\section{The fourth-order quadratic approximant and its branch points}

\subsection{The series and the data}

Let $H$ be the electronic Hamiltonian of a closed-shell system in a finite orbital basis, and let $H_0$ be the sum of its Fock operators, with a nondegenerate ground state. The eigenvalue of $H_0+z(H-H_0)$ that starts from this state is analytic near $z=0$ and has the M{\o}ller--Plesset expansion $\mathcal{E}(z)=\sum_{n\ge 0}E_nz^n$, in which $E_0+E_1$ is the Hartree--Fock energy $E_{\mathrm{HF}}$. We make $E_{\mathrm{HF}}$ the leading term by defining
\begin{equation}
E(z)=E_0+\frac{\mathcal{E}(z)-E_0}{z}
=E_{\mathrm{HF}}+E_2z+E_3z^2+E_4z^3+\cdots .
\label{eq:series}
\end{equation}
The functions $E$ and $\mathcal{E}$ agree at the physical point $z=1$ and have the same branch points. In this convention $E_n$ multiplies $z^{n-1}$, so a fourth-order calculation supplies the terms through $z^3$. We call such a series class B when its coefficients alternate as $E_2<0$, $E_3>0$, $E_4<0$. Energies are in hartree, $E_{\mathrm h}$.

The following values are made for this exercise. They stand for the output of a calculation on F$^-$ in the aug-cc-pVDZ basis and are not results for the real ion:
\begin{equation}
E_2=-0.2374\,E_{\mathrm h},\qquad
E_3=0.0093\,E_{\mathrm h},\qquad
E_4=-0.0148\,E_{\mathrm h}.
\label{eq:data}
\end{equation}
Each is rounded to the nearest multiple of $h=0.0001\,E_{\mathrm h}$. From them we shall infer the parameters of a two-branch model of $E(z)$, the branch points of this model and its value at $z=1$, together with the uncertainty that the rounding leaves in each.

\subsection{The model and its inversion}

The model approximates $E(z)$ by a root of
\begin{equation}
E^2-P_1(z)\,E+R_1(z)=0,
\label{eq:model}
\end{equation}
where $P_1$ and $R_1$ are polynomials of first degree. This is the $[1/0,1]$ quadratic approximant; the indices are the degrees of the coefficients of $E$, of $E^2$ and of the term free of $E$. Put $E=E_{\mathrm{HF}}+\varepsilon$ and define
\begin{equation}
P_1-2E_{\mathrm{HF}}=p_0+p_1z,\qquad
R_1-E_{\mathrm{HF}}P_1+E_{\mathrm{HF}}^2=r_0+r_1z .
\end{equation}
One root must pass through $\varepsilon=0$ at $z=0$, which requires $r_0=0$. The model becomes
\begin{equation}
\varepsilon^2-(p_0+p_1z)\,\varepsilon+r_1z=0 .
\label{eq:shifted}
\end{equation}
The Hartree--Fock energy has dropped out, and three unknown parameters face three data. At $z=0$ the roots are $0$ and $p_0$, so the offset $p_0=P_1(0)-2E_{\mathrm{HF}}$ is the separation of the two branches there.

Insert $\varepsilon=E_2z+E_3z^2+E_4z^3+\cdots$ into Eq.~\eqref{eq:shifted}. The coefficients of $z$, $z^2$ and $z^3$ vanish if
\begin{equation}
r_1=p_0E_2,\qquad
p_0E_3+p_1E_2=E_2^2,\qquad
p_0E_4+p_1E_3=2E_2E_3 .
\label{eq:match}
\end{equation}
For $E_2\neq0$ introduce the dimensionless quantities
\begin{equation}
\alpha=\frac{E_3}{E_2},\qquad
\beta=\frac{E_4}{E_2},\qquad
\gamma=\sqrt{\beta-\alpha^2},
\end{equation}
with $\gamma>0$ when $\beta>\alpha^2$. The last two conditions read $\alpha p_0+p_1=E_2$ and $\beta p_0+\alpha p_1=2\alpha E_2$. Subtracting $\alpha$ times the first from the second gives $\gamma^2p_0=\alpha E_2$. For $\gamma\neq0$ the solution is therefore unique:
\begin{equation}
p_0=\frac{E_2\,\alpha}{\gamma^2},\qquad
p_1=E_2\left(1-\frac{\alpha^2}{\gamma^2}\right),\qquad
r_1=\frac{E_2^2\,\alpha}{\gamma^2}.
\label{eq:params}
\end{equation}
We also require $\alpha\neq0$. Then $p_0\neq0$, and by the implicit function theorem a single analytic root passes through $\varepsilon=0$ at $z=0$. Its first three Taylor coefficients are fixed in turn by Eq.~\eqref{eq:match}, so it reproduces the data.

\subsection{Branch points}

Write $\varepsilon=E_2f$ and define
\begin{equation}
\kappa=\frac{E_2}{p_0}=\frac{\gamma^2}{\alpha}=\frac{\beta}{\alpha}-\alpha,
\qquad
s=\frac{p_1}{p_0}=\kappa-\alpha .
\end{equation}
Division of Eq.~\eqref{eq:shifted} by $p_0E_2$ gives
\begin{equation}
\kappa f^2-(1+sz)f+z=0 .
\label{eq:scaled}
\end{equation}
The root that vanishes at the origin is
\begin{equation}
f(z)=\frac{1+sz-\sqrt{D(z)}}{2\kappa}
=\frac{2z}{1+sz+\sqrt{D(z)}},\qquad
D(z)=(1+sz)^2-4\kappa z,
\label{eq:root}
\end{equation}
with the branch $\sqrt{D(0)}=1$. The coefficient of $z$ in $D$ is $2s-4\kappa=-2(\kappa+\alpha)=-2\beta/\alpha$. The coefficient of $z^2$ is $s^2=(\kappa+\alpha)^2-4\kappa\alpha=(\beta/\alpha)^2-4\gamma^2$. Hence
\begin{equation}
D(z)=\left[1-\left(\frac{\beta}{\alpha}+2\gamma\right)z\right]
\left[1-\left(\frac{\beta}{\alpha}-2\gamma\right)z\right].
\end{equation}
Its zeros are
\begin{equation}
z_\pm=\frac{1}{\beta/\alpha\pm2\gamma}=\frac{\alpha}{(\gamma\pm\alpha)^2},
\label{eq:branch}
\end{equation}
where the second form follows from $\beta=\alpha^2+\gamma^2$. Both are finite if $\gamma^2\neq\alpha^2$, which we assume from here on. Since $\gamma\neq0$ they are distinct, and each is a square-root branch point at which the two roots of Eq.~\eqref{eq:model} meet.

For $\beta<\alpha^2$ the quantity $\gamma$ is imaginary and the branch points form a complex-conjugate pair. For $\beta>\alpha^2$ they are real and share the sign of $\alpha$. A class B series has $\alpha<0$, so when $E_2E_4>E_3^2$ its model has
\begin{equation}
z_+<z_-<0 .
\end{equation}
In this case the Taylor series of the model has the radius of convergence $|z_-|$. Moreover $D(z)>0$ for $z\ge0$, so the root \eqref{eq:root} continues along the real axis to $z=1$ with the positive square root, whether or not the series converges there.

The higher coefficients of the model follow from Eq.~\eqref{eq:scaled} written as $f=z-szf+\kappa f^2$. With $f=\sum_{n\ge1}c_nz^n$ and $c_n=E_{n+1}/E_2$ we find $c_1=1$ and $c_2=\alpha$. For $n\ge3$ the two terms of the convolution that contain $c_1$ combine with $-sc_{n-1}$ to give
\begin{equation}
c_n=\frac{\beta}{\alpha}\,c_{n-1}+\kappa\sum_{k=2}^{n-2}c_kc_{n-k},
\label{eq:recur}
\end{equation}
the sum being empty for $n=3$. For $\alpha<0$ and $\gamma^2>0$, both $\beta/\alpha$ and $\kappa$ are negative. If $c_k$ has the sign $(-1)^{k-1}$ for all $k<n$, every term on the right has the sign $(-1)^{n-1}$. By induction the model continues the class B alternation to all orders.

\subsection{The inferred parameters}

The data \eqref{eq:data} give $\alpha=-0.03917$ and $\beta=0.06234$. Thus $\beta>\alpha^2$, and $\gamma=0.2466$ is real. Equation~\eqref{eq:params} yields
\begin{equation}
p_0=0.1529\,E_{\mathrm h},\qquad
p_1=-0.2314\,E_{\mathrm h},\qquad
r_1=-0.0363\,E_{\mathrm h}^2 ,
\end{equation}
and Eq.~\eqref{eq:branch} places the branch points at
\begin{equation}
z_-=-0.4797,\qquad z_+=-0.9106.
\end{equation}
The offset is positive, so the second branch starts above $E_{\mathrm{HF}}$. Both branch points lie inside the unit circle, and the Taylor series of the model diverges at $z=1$.

The two roots of Eq.~\eqref{eq:shifted}, plotted against real $z$ for these parameters, meet at $z_+$ and $z_-$; between these points they are complex conjugates, and the figure shows their common real part. The truncated series $E_2z+E_3z^2+E_4z^3$ follows the lower root near the origin but has no branch points. For $z>z_-$ the roots stay apart, and the lower one runs smoothly through $\varepsilon=0$ at the origin to the physical point $z=1$.

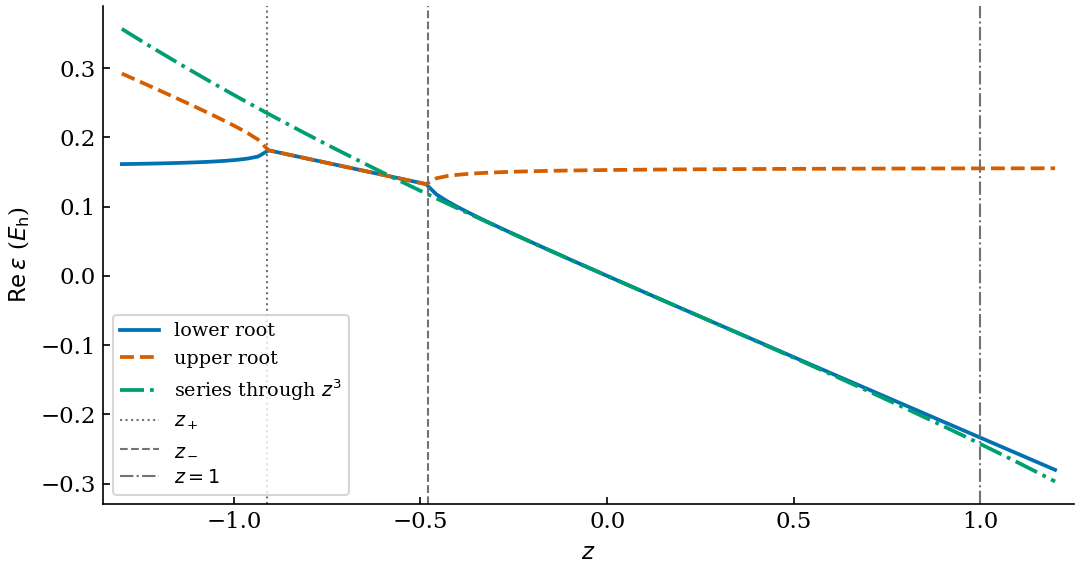

The closed form \eqref{eq:root} has a finite value there. With $s=-1.513$ and $W=\sqrt{D(1)}=2.544$ it gives $f_1=f(1)=0.9847$, and the correlation energy of the model is
\begin{equation}
\varepsilon_1=E_2f_1=\frac{2E_2}{1+s+W}=-0.23378\,E_{\mathrm h}.
\label{eq:energy}
\end{equation}
This lies between the third-order partial sum $E_2+E_3=-0.2281\,E_{\mathrm h}$ and the fourth-order partial sum $E_2+E_3+E_4=-0.2429\,E_{\mathrm h}$.

\subsection{Propagation of the data errors}

Let $e_n=\delta E_n/E_n$ be the relative error of a datum. To first order in the errors, an inferred quantity $X$ changes by
\begin{equation}
\frac{\delta X}{X}=K_2e_2+K_3e_3+K_4e_4,\qquad
K_n=\frac{E_n}{X}\frac{\partial X}{\partial E_n}.
\label{eq:Kdef}
\end{equation}
Take $\gamma$ real and put $t=\alpha/\gamma$, so that $\beta=\gamma^2(1+t^2)$. The ratios change by $\delta\alpha/\alpha=e_3-e_2$ and $\delta\beta/\beta=e_4-e_2$. From $2\gamma\,\delta\gamma=\delta\beta-2\alpha\,\delta\alpha$ we obtain
\begin{equation}
2\,\frac{\delta\gamma}{\gamma}=(1+t^2)(e_4-e_2)-2t^2(e_3-e_2).
\label{eq:dgamma}
\end{equation}

For the offset, Eq.~\eqref{eq:params} gives $\delta p_0/p_0=e_2+\delta\alpha/\alpha-2\,\delta\gamma/\gamma$, that is,
\begin{equation}
\frac{\delta p_0}{p_0}=(1-t^2)\,e_2+(1+2t^2)\,e_3-(1+t^2)\,e_4 .
\label{eq:dp0}
\end{equation}

For the branch points, logarithmic differentiation of the second form in Eq.~\eqref{eq:branch} gives
\begin{equation}
\frac{\delta z_\pm}{z_\pm}=\frac{\delta\alpha}{\alpha}
-\frac{2}{1\pm t}\left(\frac{\delta\gamma}{\gamma}\pm t\,\frac{\delta\alpha}{\alpha}\right).
\end{equation}
Inserting Eq.~\eqref{eq:dgamma} and collecting terms, we find
\begin{equation}
\frac{\delta z_\pm}{z_\pm}
=\frac{\pm t(1\mp t)\,e_2+(1\mp t+2t^2)\,e_3-(1+t^2)\,e_4}{1\pm t}.
\label{eq:dz}
\end{equation}
The three coefficients sum to zero, so a relative error common to all the data leaves the branch points in place. At fixed $\alpha$ the coefficients grow in proportion to $|t|$ as $\gamma\to0$, where the two branch points merge. Those of $z_+$ also diverge as $t\to-1$, where $z_+$ moves to infinity. The present data have $t=-0.159$.

For the energy, differentiate Eq.~\eqref{eq:scaled} at $z=1$, using $s=\kappa-\alpha$ and, from Eq.~\eqref{eq:root}, $2\kappa f_1-(1+s)=-W$:
\begin{equation}
W\,\delta f_1=f_1\left[(f_1-1)\,\delta\kappa+\delta\alpha\right].
\end{equation}
Since $\beta/\alpha=E_4/E_3$, we have $\delta\kappa=(\beta/\alpha)(e_4-e_3)-\alpha(e_3-e_2)$. With $\varepsilon_1=E_2f_1$ this gives
\begin{equation}
\frac{\delta\varepsilon_1}{\varepsilon_1}
=e_2+\frac{(2-f_1)\,\alpha}{W}\,(e_3-e_2)
+\frac{(f_1-1)\,\beta}{\alpha W}\,(e_4-e_3).
\label{eq:deps}
\end{equation}

We assume that the three rounding errors are independent and uniformly distributed between $-h/2$ and $h/2$. Each then has the variance $\sigma^2=h^{-1}\int_{-h/2}^{h/2}x^2\,dx=h^2/12$, so $\sigma=0.000029\,E_{\mathrm h}$. The relative standard deviations of $E_2$, $E_3$ and $E_4$ are 0.012\,\%, 0.31\,\% and 0.20\,\%. By Eq.~\eqref{eq:Kdef}, two inferred quantities $X$ and $Y$ have the covariance
\begin{equation}
\frac{\operatorname{cov}(X,Y)}{XY}=\sigma^2\sum_{n=2}^{4}\frac{K_n^{X}K_n^{Y}}{E_n^2},
\label{eq:cov}
\end{equation}
and $Y=X$ gives the variance $\sigma_X^2$. Table~\ref{tab:errors} collects the results.

\begin{table}[ht]
\centering
\caption{Inferred quantities of the model, their sensitivity coefficients from Eqs.~\eqref{eq:dp0}, \eqref{eq:dz} and \eqref{eq:deps}, and their standard deviations from Eq.~\eqref{eq:cov}.}
\label{tab:errors}
\begin{tabular}{lrrrrr}
\hline
$X$ & value & $K_2$ & $K_3$ & $K_4$ & $\sigma_X$\\
\hline
$p_0/E_{\mathrm h}$ & $0.1529$ & $0.975$ & $1.050$ & $-1.025$ & $0.0006$\\
$z_-$ & $-0.4797$ & $0.115$ & $0.769$ & $-0.885$ & $0.0014$\\
$z_+$ & $-0.9106$ & $-0.219$ & $1.438$ & $-1.219$ & $0.0046$\\
$\varepsilon_1/E_{\mathrm h}$ & $-0.23378$ & $1.016$ & $-0.025$ & $0.010$ & $0.00003$\\
\hline
\end{tabular}
\end{table}

The datum of smallest magnitude, $E_3$, contributes 66\,\% of the variance of $z_-$ and 78\,\% of that of $z_+$. The errors of the two branch points have the correlation coefficient $0.991$, so they partly cancel in the ratio $z_-/z_+=(1+t)^2/(1-t)^2=0.527$. Its relative standard deviation, 0.22\,\%, is smaller than that of either $z_-$ (0.29\,\%) or $z_+$ (0.51\,\%). In the energy, the errors $e_3$ and $e_4$ enter with coefficients below $1/30$ in magnitude, and its relative standard deviation, 0.015\,\%, is less than a tenth of that of $z_-$.

\subsection{Bounds without linearization}

The unrounded coefficients lie in a box of half-width $h/2$ about the data. With class B signs, the condition $-1<t<0$ is equivalent to $E_2E_4/(2E_3^2)>1$. The smallest value of this ratio in the box is $20.0$, so the condition holds throughout. Equation~\eqref{eq:dz} then fixes the signs of the derivatives at every point of the box: $K_3>0$ and $K_4<0$ for both branch points, while $K_2$ is positive for $z_-$ and negative for $z_+$.

Each $|z_\pm|$ is thus monotonic in each $|E_n|$ and takes its extremes at two opposite corners. The largest $|z_-|$ belongs to the largest $|E_2|$, the largest $|E_3|$ and the smallest $|E_4|$; for $|z_+|$ the choice of $|E_2|$ is reversed. Evaluating Eq.~\eqref{eq:branch} at these corners and their opposites gives
\begin{equation}
-0.4831\le z_-\le -0.4763,\qquad
-0.9215\le z_+\le -0.8998.
\end{equation}
For every set of coefficients that rounds to the data, both branch points of the model are therefore real, negative and inside the unit circle, and its series diverges at $z=1$.

\subsection{A test of the model at fifth order}

These intervals refer to the branch points of the model, not to those of $E(z)$. For any nonzero $\lambda$ and $z_0$, the function $\varepsilon(z)+\lambda z^4/(1-z/z_0)$ has the same $E_2$, $E_3$ and $E_4$ as the model, but it has a singularity at $z_0$ and its fifth-order coefficient differs by $\lambda$. Agreement with the model through $z^3$ thus fixes neither the singularities of a function nor its next coefficient.

Equation~\eqref{eq:recur} gives $c_4=\beta^2/\alpha+\alpha\gamma^2$, so the model predicts
\begin{equation}
E_5=\frac{E_4^2}{E_3}+\frac{E_3E_4}{E_2}-\frac{E_3^3}{E_2^2},
\end{equation}
with the first-order error
\begin{equation}
\delta E_5=(2\alpha^3-\alpha\beta)\,\delta E_2
+\left(\beta-3\alpha^2-\frac{\beta^2}{\alpha^2}\right)\delta E_3
+\left(\alpha+\frac{2\beta}{\alpha}\right)\delta E_4 .
\end{equation}
Adding the three independent contributions in quadrature, we obtain $E_5=(0.02412\pm0.00012)\,E_{\mathrm h}$, where the uncertainty is one standard deviation. A computed fifth-order coefficient that differs from this value by more than the rounding of the four coefficients allows would show that the series of the model and of $E(z)$ agree only through $z^3$.